# Vapour pressure and apparent enthalpy of ammonium fluorosilicate

The subject is the solid by-product $\mathrm{(NH_4)_2SiF_6}$ in a heated pump outlet, and the reaction

$$\mathrm{(NH_4)_2SiF_6(s)\;\rightleftharpoons\;2\,NH_3(g)+2\,HF(g)+SiF_4(g)} .$$

**Premises for the whole page**

- The vapour consists of the three products alone: dissociation is complete, and the products do not associate in the gas.
- The gases are ideal. Nitrogen is inert.
- The solid is pure, its chemical potential depends on temperature alone, and it is the one solid considered.

**Conventions**

- $P$ is the sum of the partial pressures of $\mathrm{NH_3}$, $\mathrm{HF}$ and $\mathrm{SiF_4}$. Nitrogen is not part of it. The pressure of the whole gas is $P_\mathrm{tot}$.
- The standard pressure is $p^\circ=$ 100 kPa, and $K$ is the dimensionless equilibrium constant of the reaction as written.
- $\Delta H$, $\Delta S$ and $\Delta G$ are standard reaction quantities **per mole of salt**.
- Celsius readings become absolute temperatures by adding 273.15 K.

"Congruent" means that all three products come from the salt and stay together in the ratio in which they left it.

## Problem 1: What is in the vapour?

A stream or vessel holds $n_0$ moles of nitrogen at total pressure $P_\mathrm{tot}$. Into it, $\xi$ moles of salt sublime congruently. Express the three partial pressures through $P$, and $P$ through $\xi$.

### Solution

The salt delivers $2\xi$ moles of $\mathrm{NH_3}$, $2\xi$ of $\mathrm{HF}$ and $\xi$ of $\mathrm{SiF_4}$, which is $5\xi$ moles of gas. The whole gas has $n_0+5\xi$ moles. In an ideal mixture each partial pressure is the mole fraction times $P_\mathrm{tot}$, so

$$P=\frac{5\xi}{n_0+5\xi}\,P_\mathrm{tot}.$$

Within this sum the shares are those of the reaction equation:

$$p_{\mathrm{NH_3}}=\tfrac25P,\qquad p_{\mathrm{HF}}=\tfrac25P,\qquad p_{\mathrm{SiF_4}}=\tfrac15P .$$

Nitrogen changes the value of $P$ that belongs to a given $\xi$, but it leaves the shares alone.

## Problem 2: The congruent vapour pressure

Solid salt is in equilibrium with the gas of Problem 1 at fixed $T$ and $P_\mathrm{tot}$. Find $P$ as a function of $K$, and show that it does not depend on the amount of nitrogen.

### Solution

Use the Gibbs energy. An ideal gas has the chemical potential $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$. When $\xi$ moles have sublimed,

$$\frac{G}{RT}=\text{const}+\xi\,\frac{\Delta G}{RT}+\sum_i n_i\ln\frac{p_i}{p^\circ},$$

where the sum runs over the three products and nitrogen. Now differentiate with respect to $\xi$.

- The prefactors $n_i$ give $2\ln(p_{\mathrm{NH_3}}/p^\circ)+2\ln(p_{\mathrm{HF}}/p^\circ)+\ln(p_{\mathrm{SiF_4}}/p^\circ)$.
- The logarithms depend on $\xi$ through $n_i$ and through the total $n_0+5\xi$. The first dependence gives $2+2+1=5$. The second gives $-(n_0+5\xi)\cdot 5/(n_0+5\xi)=-5$. They cancel.

What remains is

$$\frac{1}{RT}\frac{dG}{d\xi}=\frac{\Delta G}{RT}+\ln Q,\qquad Q=\frac{p_{\mathrm{NH_3}}^2\,p_{\mathrm{HF}}^2\,p_{\mathrm{SiF_4}}}{(p^\circ)^5}.$$

With $\Delta G=-RT\ln K$, equilibrium means $Q=K$. For $Q<K$ the derivative is negative and salt sublimes; for $Q>K$ salt deposits. A further derivative gives $5n_0/[\xi(n_0+5\xi)]$, which is positive for $n_0>0$, so the stationary point is a minimum.

Insert the shares from Problem 1:

$$K=\left(\frac{2P}{5p^\circ}\right)^2\left(\frac{2P}{5p^\circ}\right)^2\left(\frac{P}{5p^\circ}\right)=16\left(\frac{P}{5p^\circ}\right)^5 .$$

Solving for the pressure gives

$$\boxed{\,P=5\,p^\circ\left(\frac{K}{16}\right)^{1/5}}$$

Neither $n_0$ nor $P_\mathrm{tot}$ appears. The purge does not lower the equilibrium value of $P$; it carries vapour away, and more salt must sublime to restore that value.

The condition $Q=K$ states that the chemical potentials balance. It therefore holds in an evacuated cell as well, where $P$ is the whole pressure.

## Problem 3: The slope and the apparent enthalpy

The logarithm of $P$ is plotted against $1/T$. Find the slope. Define the apparent enthalpy as $H_\mathrm{app}=-R\,d\ln P/d(1/T)$ and relate it to $\Delta H$. Does the result require a constant $\Delta H$?

### Solution

Take the logarithm of the boxed result:

$$\ln\frac{P}{p^\circ}=\ln5-\tfrac15\ln16+\tfrac15\ln K .$$

The first two terms are constants. The van 't Hoff equation, $d\ln K/d(1/T)=-\Delta H/R$, holds at each temperature with the value of $\Delta H$ at that temperature. Hence

$$\boxed{\,\frac{d\ln P}{d(1/T)}=-\frac{\Delta H}{5R},\qquad H_\mathrm{app}=\frac{\Delta H}{5}}$$

No constant $\Delta H$ was needed. If $\Delta H$ varies with temperature, the plot is curved, and its local slope gives the local $\Delta H$.

The factor 5 has a plain meaning. One mole of salt takes up $\Delta H$ and turns into five moles of gas, so $H_\mathrm{app}$ is the enthalpy **per mole of gas**. To get the enthalpy per mole of salt, multiply by 5.

Two consequences follow:

- Each partial pressure is a fixed share of $P$. A plot of $\ln p_{\mathrm{SiF_4}}$ has the same slope as a plot of $\ln P$, as long as the vapour is congruent.
- A different choice of $p^\circ$ multiplies $K$ by a constant. It shifts $\ln K$ and changes $\Delta S$, but not the slope.

## Problem 4: From two readings to the reaction quantities

For this exercise, two readings of $P$ over a model salt in an evacuated cell are made up: $P_1=$ 110 Pa at 130 °C and $P_2=$ 1100 Pa at 170 °C. The model salt obeys the premises above, and its $\Delta H$ and $\Delta S$ are constant in temperature. Find $\Delta H$, $\Delta S$ and the vapour pressure at 150 °C.

All numerical results from here on belong to this model salt, not to the real material.

### Solution

With constant $\Delta H$ the slope is the same throughout, and integrating it between the readings gives

$$\Delta H=\frac{5R\,\ln(P_2/P_1)}{1/T_1-1/T_2}.$$

The result is $\Delta H=$ 428 kJ per mole of salt. The apparent enthalpy is one fifth of it, 85.5 kJ per mole of gas.

For the entropy, compute the equilibrium constant at the first reading, $K_1=16\,[P_1/(5p^\circ)]^5$. Its logarithm is −39.3. From $-RT_1\ln K_1=\Delta H-T_1\Delta S$ follows

$$\Delta S=\frac{\Delta H}{T_1}+R\ln K_1 ,$$

which is 733 J/(mol K), again per mole of salt.

At any other temperature of the model,

$$\ln K(T)=-\frac{\Delta H}{RT}+\frac{\Delta S}{R}.$$

At 150 °C this gives $\ln K=$ −33.3, and the boxed pressure formula gives $P=$ 367 Pa. The $\mathrm{SiF_4}$ share is one fifth, 73.5 Pa.

The same pressure follows directly from the straight line through the two readings:

$$P(T)=P_1\exp\!\left[\frac{\Delta H}{5R}\left(\frac1{T_1}-\frac1T\right)\right].$$

This line contains $\Delta H/5$ as a unit. Someone who mistakes $H_\mathrm{app}$ for $\Delta H$ and draws the line with $H_\mathrm{app}$ still interpolates the pressure correctly. The mistake shows up in the heat balance, as Problem 6 demonstrates.

## Problem 5: When the gas brings its own HF

The gas over the salt now contains $\mathrm{HF}$ from another source, so that the partial pressure of $\mathrm{HF}$ exceeds that of $\mathrm{NH_3}$ by $b>0$. Let $y$ be the partial pressure of $\mathrm{SiF_4}$ at equilibrium and $y_0$ its congruent value at the same temperature.

(a) Find the equation for $y$ and show that $y<y_0$.
(b) Find the slope of $\ln y$ against $1/T$ at fixed $b$.
(c) Evaluate both at 150 °C for $b=$ 200 Pa.

### Solution

**(a)** $\mathrm{NH_3}$ and $\mathrm{SiF_4}$ still come from the salt alone, in the ratio 2 to 1. The partial pressures are $2y$, $2y+b$ and $y$, and $Q=K$ becomes

$$K=\frac{4\,y^3\,(2y+b)^2}{(p^\circ)^5}.$$

For $b=0$ this is $K=16\,(y_0/p^\circ)^5$, in agreement with Problem 2 and $y_0=P/5$. Equate the two expressions for $K$ and set $u=y/y_0$:

$$u^3\left(u+\frac{b}{2y_0}\right)^2=1 .$$

The left side grows with $u$ and exceeds 1 at $u=1$. The solution therefore lies below 1: excess $\mathrm{HF}$ holds salt back in the solid.

**(b)** Take the logarithm of $K$ and differentiate with respect to $\ln y$ at fixed $b$:

$$m\equiv\frac{d\ln K}{d\ln y}=3+\frac{4y}{2y+b}.$$

With the van 't Hoff equation,

$$\frac{d\ln y}{d(1/T)}=-\frac{\Delta H}{mR}.$$

For $b\to0$ the divisor $m$ tends to 5, the congruent value. For $b\gg y$ it tends to 3, because the $\mathrm{HF}$ pressure is then set from outside, and the three molecules $\mathrm{2\,NH_3+SiF_4}$ are left to respond.

**(c)** The numerical solution is $u=$ 0.631, so the $\mathrm{SiF_4}$ pressure drops from 73.5 Pa to 46.4 Pa. The divisor is $m=$ 3.63. Multiplying the apparent enthalpy taken from the slope of $\ln y$ by 5 would here overstate $\Delta H$ by the factor $5/m=$ 1.38. The factor 5 belongs to congruent vapour.

## Problem 6: Stripping a deposit from the heated outlet

The pump outlet is at 150 °C and at a total pressure of 105 kPa. Its walls carry 50 g of the model salt. The process is off, and a purge of 0.03 mol/s of pure nitrogen flows through. The formula mass of the salt is 178.15 amu.

Find the largest rate at which the purge can remove salt, the shortest time to clear the deposit, and the heat that the sublimation draws at this rate.

### Solution

Pure nitrogen brings none of the products, so the vapour is congruent if the products travel together. Salt sublimes while $Q<K$, which means that $P$ in the gas can rise up to the equilibrium value of Problem 2 and no further by sublimation. The largest removal rate belongs to gas that leaves saturated.

Let $\dot n_\mathrm{N}$ be the nitrogen flow and $\dot n_\mathrm{s}$ the moles of salt removed per second. One mole of salt contributes one mole of $\mathrm{SiF_4}$. The ratio of flows equals the ratio of partial pressures:

$$\frac{\dot n_\mathrm{s}}{\dot n_\mathrm{N}}=\frac{P/5}{P_\mathrm{tot}-P}.$$

With $P=$ 367 Pa from Problem 4,

| Quantity | Value |
|---|---|
| Salt removed, by amount | 2.11 × 10⁻⁵ mol/s |
| Salt removed, by mass | 3.75 mg/s |
| Shortest clearing time | 1.33 × 10⁴ s |
| Heat drawn, $\dot n_\mathrm{s}\,\Delta H$ | 9.01 W |

The heat uses $\Delta H$ per mole of salt because $\dot n_\mathrm{s}$ counts moles of salt. Using $H_\mathrm{app}$ with $\dot n_\mathrm{s}$ would give 1.80 W, five times too little. Using $H_\mathrm{app}$ with the gas flow $5\dot n_\mathrm{s}$ gives the right value again.

The largest removal rate is proportional to $\dot n_\mathrm{N}$ at fixed temperature and total pressure, so twice the purge halves the shortest clearing time.

## Problem 7: Keeping the heated outlet clear

The process is on again, and the outlet is at the same temperature and total pressure. Per mole of nitrogen purge, the gas carries 0.035 % of a mole of $\mathrm{SiF_4}$, twice that amount of $\mathrm{NH_3}$, and twice that amount of $\mathrm{HF}$ plus an excess of 0.2 % of a mole of $\mathrm{HF}$. These loads are made up for the exercise.

(a) Does salt deposit on a wall at 150 °C?
(b) How cold may a spot on the wall become before salt can deposit?
(c) What does doubling the nitrogen purge achieve?

The gas next to the wall is taken to have the composition of the stream and the temperature of the wall.

### Solution

**(a)** Let $r$ and $r_x$ be the two loads as fractions. The gas contains $N=1+5r+r_x$ moles per mole of nitrogen, so

$$y=\frac{r}{N}P_\mathrm{tot},\qquad b=\frac{r_x}{N}P_\mathrm{tot},\qquad Q=\frac{4y^3(2y+b)^2}{(p^\circ)^5}.$$

The values are $y=$ 36.6 Pa and $b=$ 209 Pa. The comparison with $K$ at 150 °C gives $Q/K=$ 0.458. This is below 1, so by Problem 2 no salt deposits on a wall at that temperature.

**(b)** Since $\Delta H>0$, $K$ falls as the wall gets colder. Deposition becomes possible below the temperature $T_\mathrm{d}$ at which $K(T_\mathrm{d})=Q$. Inserting $\ln K(T)$ from Problem 4 and solving for the temperature gives

$$T_\mathrm{d}=\frac{\Delta H}{\Delta S-R\ln Q}.$$

The result is 147.3 °C. The margin below the set temperature is 2.7 K.

For comparison, remove the excess $\mathrm{HF}$ and keep $r$. Then $Q=16\,(y/p^\circ)^5$ with $y=rP_\mathrm{tot}/(1+5r)$, and $T_\mathrm{d}$ is 138.2 °C. The excess $\mathrm{HF}$ thus costs 9.0 K of margin.

**(c)** At fixed $P_\mathrm{tot}$, doubling the nitrogen lowers $y$ and $b$ by the same factor

$$d=\frac{2+5r+r_x}{1+5r+r_x}.$$

$Q$ is a product of five partial pressures, so it falls by $d^5$. The formula for $T_\mathrm{d}$ then gives

$$\frac1{T_\mathrm{d}'}=\frac1{T_\mathrm{d}}+\frac{5R\ln d}{\Delta H}=\frac1{T_\mathrm{d}}+\frac{R\ln d}{H_\mathrm{app}} .$$

The apparent enthalpy $\Delta H/5$ returns, although the gas is not congruent. The reason is that dilution acts on all five molecules at once, whereas in Problem 5 the excess $b$ was held fixed.

| Gas in the outlet | $T_\mathrm{d}$ in °C | Margin at 150 °C in K |
|---|---|---|
| Stoichiometric load, single purge | 138.2 | 11.8 |
| With excess HF, single purge | 147.3 | 2.7 |
| With excess HF, double purge | 135.7 | 14.3 |

For this model salt and these loads, doubling the purge more than makes up for the excess $\mathrm{HF}$. The wall of the outlet stays free of new salt wherever it is warmer than the $T_\mathrm{d}$ of the gas that flows past it.

With the single purge, $T_\mathrm{d}$ climbs with the excess $\mathrm{HF}$ until it passes the outlet temperature of 150 °C, whereas with the double purge it stays below that temperature over the whole range shown. The curves give $T_\mathrm{d}$ against the excess load $r_x$, counted per mole of nitrogen in the single purge, with the $\mathrm{SiF_4}$ load held at $r=$ 0.035 % on the same basis and the total pressure at 105 kPa.

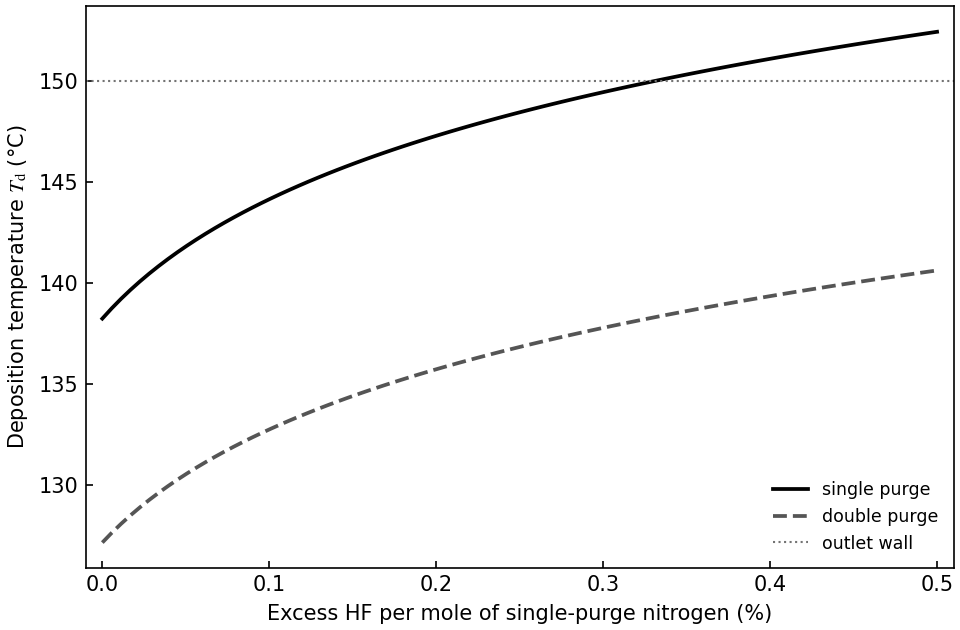

